# Carrier lifetime in a 500 nm germanium-on-insulator film: is it $h/2S$ or $h^2/\pi^2D$?

## Question

I am modelling a free-carrier phase shifter in a germanium-on-insulator film of thickness $h$ = 500 nm. A pump creates electron–hole pairs, which shift the phase of guided light of wavelength 3000 nm. For the film I assume these round model values:

- ambipolar diffusivity $D$ = 50 cm²/s;
- bulk lifetime $\tau_b$ = 100 ns;
- recombination velocity $S$ = 1 × 10⁶ cm/s, both on the top face and on the face against the buried oxide.

I have two formulas for the surface-limited lifetime, and they disagree: $h/2S$ gives 25 ps, while $h^2/\pi^2D$ gives 5.07 ps.

1. What is the lifetime, and how is it related to these two formulas?
2. Does a single exponential describe the decay after a pulse that fills the film uniformly?
3. What is the cut-off frequency of the phase response, for my $S$ and for assumed values of 1000, 1 × 10⁴ and 1 × 10⁵ cm/s? Which $S$ gives a cut-off of 2 GHz, and how high can surface recombination push it?

## Answer

Your formulas are the two limits of one eigenvalue problem, and both underestimate the surface lifetime. With your parameters the lifetime is **29.3 ps**. Since $D$, $\tau_b$ and $S$ are assumed, this and the other results describe the model film.

### Premises

Let the film occupy $-h/2\le z\le h/2$ and be uniform in its plane. Take it to be quasi-neutral, so that electrons and holes share one excess density $n(z,t)$. There is no applied field, and $D$, $\tau_b$ and $S$ are positive constants, independent of density.

The guided photons have an energy of 0.413 eV, below the germanium band gap of 0.66 eV (compiled value at room temperature, Wing 2021), and the model takes them to create no pairs.

With the pump off, the continuity equation is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{n}{\tau_b}. \tag{1}$$

The recombination velocity is defined by setting the outward flux of pairs at each face equal to $S$ times the excess density there:

$$\mp D\frac{\partial n}{\partial z}=Sn \quad\text{at } z=\pm\frac h2. \tag{2}$$

### The decay modes

Insert $n=u(z)\,e^{-t/\tau}$ into (1). This gives $u''=-q^2u$ with

$$\frac1\tau=\frac1{\tau_b}+Dq^2. \tag{3}$$

Multiplying $u''=-q^2u$ by $u$, integrating by parts across the film and using (2) gives

$$q^2\int u^2\,dz=\int u'^2\,dz+\frac SD\left[u(h/2)^2+u(-h/2)^2\right].$$

The right side is positive, so $q$ is real and nonzero. Because the faces are alike, the modes are either even, $\cos qz$, or odd, $\sin qz$. For an even mode, (2) reads $Dq\sin(qh/2)=S\cos(qh/2)$, or

$$q\tan\frac{qh}{2}=\frac SD.$$

In dimensionless form this is

$$x\tan x=B,\qquad x=\frac{qh}{2},\qquad B=\frac{Sh}{2D}. \tag{4}$$

On each interval $m\pi<x<m\pi+\pi/2$, with $m=0,1,2,\dots$, the function $x\tan x$ rises monotonically from zero to infinity. Each interval therefore holds one root $x_m$, with wavenumber $q_m=2x_m/h$.

For an odd mode, (2) gives $-x\cot x=B$. This requires a negative cotangent, so its positive roots all exceed $\pi/2$. The slowest mode is thus the even one with $x_0<\pi/2$. From here on $\tau$ denotes its decay time, which is what I mean by the lifetime:

$$\boxed{\frac1\tau=\frac1{\tau_b}+\frac1{\tau_s},\qquad \frac1{\tau_s}=Dq_0^2=\frac{4Dx_0^2}{h^2}} \tag{5}$$

### Where your two formulas come from

Define

$$g(x)=\frac1{x^2}-\frac{\cot x}{x}.$$

By (4), $\cot x_0/x_0=1/B$, so $1/x_0^2=1/B+g(x_0)$. Multiplying by $h^2/4D$ splits the surface lifetime into two terms:

$$\tau_s=\frac{h}{2S}+\frac{h^2}{4D}\,g(x_0). \tag{6}$$

The partial-fraction expansion of the cotangent gives

$$g(x)=\sum_{k=1}^{\infty}\frac{2}{k^2\pi^2-x^2}.$$

Every term increases with $x$ on $0<x<\pi/2$, so $g$ rises from $g(0)=1/3$ to $g(\pi/2)=4/\pi^2$. For any positive $S$ it follows that

$$\frac{h}{2S}+\frac{h^2}{12D}<\tau_s<\frac{h}{2S}+\frac{h^2}{\pi^2D}. \tag{7}$$

The ratio of the second term of (6) to the first is $Bg(x_0)$, so $B$ decides which one dominates.

- **For $B\ll1$,** $x_0$ tends to zero and the profile is flat. Recombination at the faces sets the rate, and $1/\tau_s\to2S/h$.
- **For $B\gg1$,** $x_0$ tends to $\pi/2$ and the density at the faces tends to zero. Diffusion to the faces sets the rate, and $1/\tau_s\to\pi^2D/h^2$.

At finite $S$, (6) shows that $\tau_s>h/2S$, and (5) with $x_0<\pi/2$ shows that $\tau_s>h^2/\pi^2D$.

The recombination velocity $S$ is varied in the figure, which compares $\tau_s$ from (4) and (5) with your two formulas at fixed $h$ = 500 nm and $D$ = 50 cm²/s. The full solution lies above both, following $h/2S$ at small $S$ and levelling off towards $h^2/\pi^2D$ = 5.07 ps at large $S$. The two formulas cross at $S=\pi^2D/2h$ = 4.9 × 10⁶ cm/s, and your film, at 1 × 10⁶ cm/s, lies on the side where $h/2S$ is the better estimate.

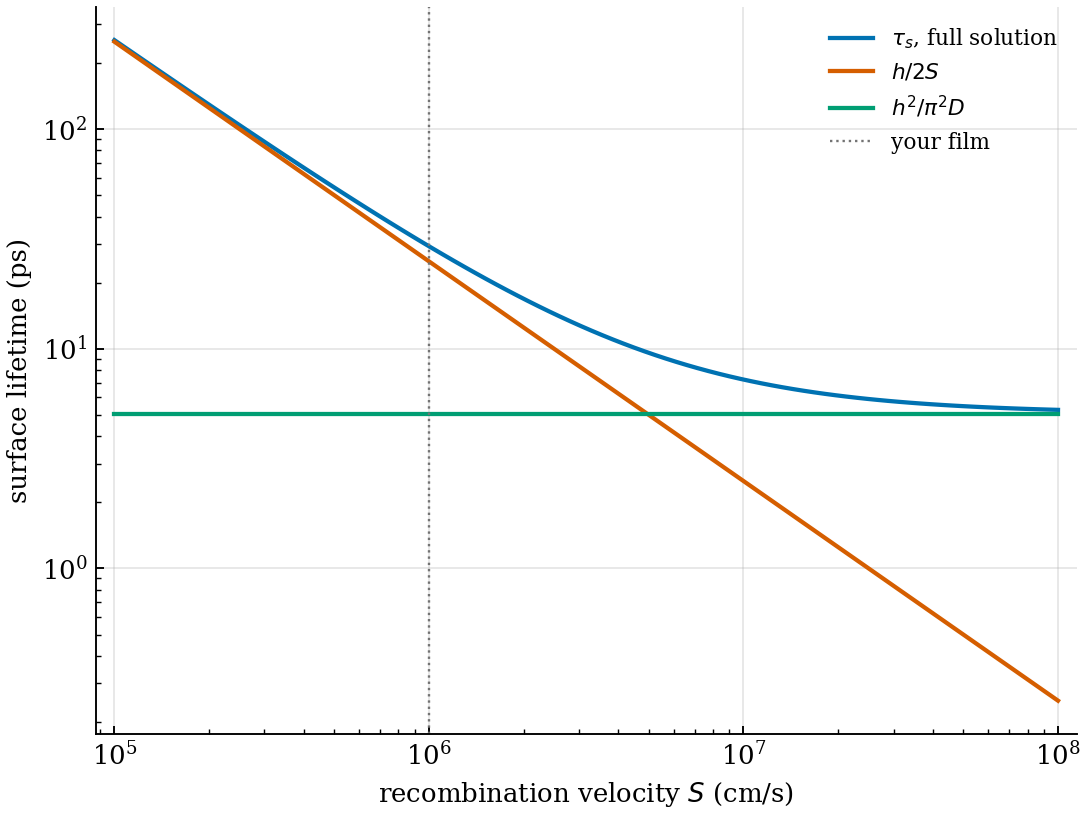

### 1. The lifetime of your film

In nanometres and picoseconds, $D$ = 5000 nm²/ps and $S$ = 10 nm/ps. Then

$$B=\frac{(10\ \mathrm{nm/ps})(500\ \mathrm{nm})}{2\,(5000\ \mathrm{nm^2/ps})}=0.500.$$

Solving (4) numerically gives $x_0$ = 0.6533, so $q_0$ = 2.61 µm⁻¹ and

$$\tau_s=\frac{(500\ \mathrm{nm})^2}{4\,(5000\ \mathrm{nm^2/ps})(0.6533)^2}=29.3\ \mathrm{ps}.$$

This lies between the bounds (7), which are 29.2 ps and 30.1 ps. Bulk recombination supplies a fraction $\tau/\tau_b$ = 0.029 % of the total rate, and (5) gives

$$\boxed{\tau=29.3\ \mathrm{ps}}$$

To see why $h/2S$ is too short, note that the mode has the value $\cos x_0$ at the faces and the thickness average $\sin x_0/x_0$. Their ratio is $x_0\cot x_0$ = 0.854. Equations (4) and (5) combine to

$$\frac1{\tau_s}=\frac{2S}{h}\,x_0\cot x_0,$$

so the rate $2S/h$ is reduced by just the factor by which the faces are depleted relative to the average.

### 2. Decay after a uniform pulse

Equations (1) and (2) define a regular Sturm–Liouville problem, whose modes are orthogonal and complete. A uniform initial density $n_0$ is even in $z$, so it expands in the even modes:

$$n(z,t)=n_0\sum_{m=0}^\infty A_m\cos(q_mz)\,e^{-t/\tau_m}.$$

Here $\tau_m$ follows from (3) with $q=q_m$, so that $\tau_0=\tau$. Projection onto each mode gives

$$A_m=\frac{\int\cos q_mz\,dz}{\int\cos^2q_mz\,dz}=\frac{2\sin x_m}{x_m+\sin x_m\cos x_m}.$$

Averaging over the thickness multiplies each term by $\sin x_m/x_m$:

$$\frac{\bar n(t)}{n_0}=\sum_{m=0}^\infty w_m e^{-t/\tau_m},\qquad w_m=\frac{2\sin^2x_m}{x_m\,(x_m+\sin x_m\cos x_m)}.$$

The weights are positive, and setting $t=0$ shows that they sum to one. Since $\tau_m<\tau$ for $m\ge1$,

$$w_0\,e^{-t/\tau}\le\frac{\bar n(t)}{n_0}\le e^{-t/\tau}.$$

For your film $w_0$ = 0.9956. The mean density therefore stays within 0.44 % of the single exponential $n_0e^{-t/\tau}$ at all times. The next even mode has $x_1$ = 3.292, a weight of 0.0040 and a decay time of 1.15 ps.

### 3. Cut-off frequency

Take the phase shift to be proportional to the overlap of $n$ with a fixed optical intensity profile. Take the pump to generate pairs at the rate $G(t)\cos q_0z$ per unit volume, so that it drives the slowest mode. Adding this source to (1) and writing $n=a(t)\cos q_0z$ gives

$$\frac{da}{dt}=G-\frac a\tau.$$

For a modulation $G=G_\omega e^{i\omega t}$ the amplitude is $a_\omega=G_\omega\tau/(1+i\omega\tau)$. The phase shift is proportional to $a$, so its amplitude falls to $1/\sqrt2$ of the low-frequency value at

$$f_c=\frac1{2\pi\tau}.$$

Solving (4) for each recombination velocity gives:

| $S$ (cm/s) | $B$ | $x_0$ | $\tau_s/(h/2S)$ | $\tau$ (ns) | $f_c$ (GHz) |
|---|---|---|---|---|---|
| 1000 | 5.00 × 10⁻⁴ | 0.0224 | 1.0002 | 20.0 | 0.00796 |
| 1 × 10⁴ | 0.00500 | 0.0707 | 1.0017 | 2.44 | 0.0651 |
| 1 × 10⁵ | 0.0500 | 0.222 | 1.0167 | 0.254 | 0.628 |
| 1 × 10⁶ | 0.500 | 0.653 | 1.1716 | 0.0293 | 5.44 |

In the first three rows $\tau_s$ exceeds $h/2S$ by at most 1.7 %. In the first row the bulk supplies 20 % of the total rate.

To find the $S$ for a given cut-off, use (5) and (4) in reverse:

$$q_0=\sqrt{\frac{2\pi f_c-1/\tau_b}{D}},\qquad S=Dq_0\tan\frac{q_0h}{2}.$$

A cut-off of 2 GHz means $\tau$ = 79.6 ps. Then $q_0$ = 1.58 µm⁻¹ and $q_0h/2$ = 0.396, so the required velocity is **$S$ = 3.31 × 10⁵ cm/s**.

The inversion requires $0<q_0h/2<\pi/2$. The upper end corresponds to $S\to\infty$ and puts a ceiling on the cut-off:

$$f_c<\frac1{2\pi}\left(\frac1{\tau_b}+\frac{\pi^2D}{h^2}\right)=31.4\ \mathrm{GHz}.$$

Below this ceiling, speed is paid for in pump strength. The steady density at the centre of the film is $a=G\tau=G/2\pi f_c$, so holding it fixed takes a generation rate proportional to $f_c$. Going from the first row of the table to the last raises both the cut-off and the required $G$ by a factor of 683.